Pressure slope of the melting point from the freezing expansion

These problems lead from the equilibrium of a crystal with its melt to the melting temperature at the bottom of a deep melt. The following conventions hold throughout. The subscripts s and l denote solid and liquid. The symbols μ, h, s and v are the Gibbs energy, enthalpy, entropy and volume per unit mass, and ρ = 1/v is the density. The latent heat L = h_l − h_s > 0 is absorbed per unit mass on melting. Depth z is measured downward from the free surface of the melt, and g is the gravitational acceleration. The material is a single component, the crystal–melt interface is flat, and both phases at the interface have the same temperature T and pressure P.

The numbers belong to a model silicon with these assumed parameters: melting temperature T₀ = 1700 K at the surface pressure P₀, crystal density ρ_s = 2300 kg/m³, melt density ρ_l = 2550 kg/m³, and latent heat L = 1.8 × 10⁶ J/kg. That the melt is denser than the crystal is thus a premise of the model.

Problem 1. The slope of the coexistence line

Derive the slope dTm/dP of the melting temperature in terms of Tm, L and the two specific volumes.

Solution. Let a mass dm pass from solid to liquid at fixed T and P. The total Gibbs energy changes by (μ_l − μ_s) dm. At coexistence dm can have either sign, so the Gibbs energy is stationary when

μ_s(T, P) = μ_l(T, P).

This condition defines the line T = Tm(P). For two neighbouring points on the line, the changes of μ_s and μ_l are equal. With dμ = −s dT + v dP for each phase,

−s_s dTm + v_s dP = −s_l dTm + v_l dP,

and therefore

(s_l − s_s) dTm = (v_l − v_s) dP.

The entropy difference follows from μ = h − Ts. Equality of μ_s and μ_l gives h_l − h_s = Tm (s_l − s_s), so s_l − s_s = L/Tm. Substitution yields the Clapeyron equation

dTm/dP = Tm (v_l − v_s)/L.

Since Tm and L are positive, the slope has the sign of the volume change on melting.

Problem 2. The freezing expansion

Define the fractional expansion on freezing by ε = (v_s − v_l)/v_l. Express the slope through the densities and through ε, and evaluate it for the model silicon at P₀.

Solution. With v = 1/ρ, the result of Problem 1 becomes

dTm/dP = Tm (1/ρ_l − 1/ρ_s)/L.

The definition of ε gives ε = ρ_l/ρ_s − 1. Hence

1/ρ_l − 1/ρ_s = −ε/ρ_l,

and

dTm/dP = −ε Tm/(ρ_l L).

A material that expands on freezing has ε > 0, and its melting temperature falls with pressure. The model silicon has ε = 10.9 %. Its volume change on melting is v_l − v_s = −4.26 × 10⁻⁵ m³/kg, and its slope at P₀ is

dTm/dP = −40.3 K/GPa.

Problem 3. A finite change of pressure

Let Δv = v_l − v_s and L be constant along the coexistence line.

(a) Find Tm(P).
(b) Show that a Gibbs energy difference exists which is consistent with both premises.
(c) Find the pressure rise that lowers the melting temperature of the model silicon by 1 K.

Solution. (a) Separating the variables in the Clapeyron equation gives dTm/Tm = (Δv/L) dP. Integration from (P₀, T₀) to (P, Tm) gives

ln(Tm/T₀) = Δv (P − P₀)/L,

Tm(P) = T₀ exp[Δv (P − P₀)/L].

The melting temperature falls ever less steeply as the pressure rises, and so stays above the tangent that starts with the same slope at P₀. The curves show the exponential Tm(P) and this tangent for the model silicon, with T₀ = 1700 K, L = 1.8 × 10⁶ J/kg and Δv = −4.26 × 10⁻⁵ m³/kg held fixed.

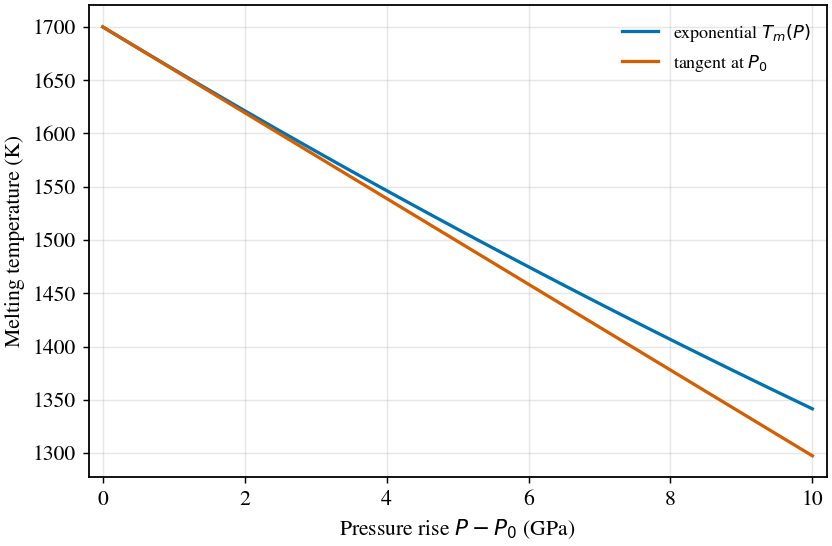

(b) Take

Δμ(T, P) = μ_l − μ_s = Δv (P − P₀) − L ln(T/T₀).

Its pressure derivative is Δv, as required. Its entropy difference is −∂Δμ/∂T = L/T. The enthalpy difference is therefore

Δh = Δμ + T (L/T) = Δμ + L,

which equals L on the coexistence line, where Δμ = 0. Setting Δμ = 0 also returns the Tm(P) of part (a). The two premises are thus compatible.

(c) Solving part (a) for the pressure, with Δv = −ε/ρ_l, gives

P − P₀ = (ρ_l L/ε) ln(T₀/Tm).

For Tm = T₀ − 1 K this is 24.8 MPa.

Problem 4. From pressure to depth

A melt of uniform density ρ_l is at rest. Find the local melting temperature Tm(z), and bound the error made by replacing the exponential with a linear law.

Solution. Hydrostatic equilibrium requires dP/dz = ρ_l g, so P − P₀ = ρ_l g z. Inserting this and Δv = −ε/ρ_l into Problem 3 gives

Tm(z) = T₀ exp(−ε g z/L).

The melt density has cancelled except through ε: a denser melt raises the pressure at a given depth, but the slope dTm/dP at fixed ε is smaller in the same proportion.

Write a = ε g z/L. The lowering of the melting temperature is

δ(z) = T₀ − Tm(z) = T₀ (1 − e^(−a)).

To bound it, use

1 − e^(−a) = ∫₀ᵃ e^(−x) dx.

For x > 0 the integrand lies between 1 − x and 1. Hence, for a > 0,

a − a²/2 < 1 − e^(−a) < a.

The linear law δ ≈ T₀ a = ε g z T₀/L therefore overestimates the lowering, by less than the fraction a/2 of its own value.

Problem 5. The base of a deep silicon melt

A melt of the model silicon is H = 0.4 m deep, with g = 9.81 m/s².

(a) Find the melting temperature at the base relative to that at the surface.
(b) The whole melt is held at T₀. Decide which phase is stable at the base.
(c) The temperature instead falls linearly with depth, starting from T₀ at the surface. Find the gradient at which crystal and melt can coexist at the base.

Solution. (a) The pressure at the base exceeds P₀ by

ρ_l g H = 1.00 × 10⁴ Pa.

The exponent of Problem 4 is a = ε g H/L = 2.37 × 10⁻⁷. The melting temperature at the base is therefore lower than at the surface by

δ(H) = T₀ (1 − e^(−a)) = 4.03 × 10⁻⁴ K.

The linear law, which is the magnitude of the slope of Problem 2 multiplied by the pressure rise, overestimates this by less than the fraction a/2 = 1.18 × 10⁻⁷ of its own value. The change of melting temperature from surface to base is negative:

Tm(H) − T₀ = −4.03 × 10⁻⁴ K.

(b) At T = T₀ the logarithm in Δμ vanishes, and at the base

μ_l − μ_s = Δv ρ_l g H = −ε g H = −0.427 J/kg.

The liquid has the lower Gibbs energy and is the stable phase. The magnitude ε g H has a direct mechanical meaning. Freezing a unit mass at the base increases its volume by ε/ρ_l, and the work done against the hydrostatic pressure rise ρ_l g H is (ε/ρ_l)(ρ_l g H) = ε g H. At T₀ this work is the amount by which the Gibbs energy of the crystal at the base exceeds that of the melt there.

In terms of temperature, a base held at T₀ is superheated by δ(H) with respect to its own melting point. A crystal with a flat face there melts, although the same temperature is the coexistence temperature at the surface.

(c) Coexistence at the base requires T(H) = Tm(H) = T₀ − δ(H). The temperature must therefore fall with depth at the rate

δ(H)/H = 0.00101 K/m.

At a smaller rate of fall the base is above its melting temperature and the liquid is stable there. At a larger rate the base is below its melting temperature and the crystal is stable there.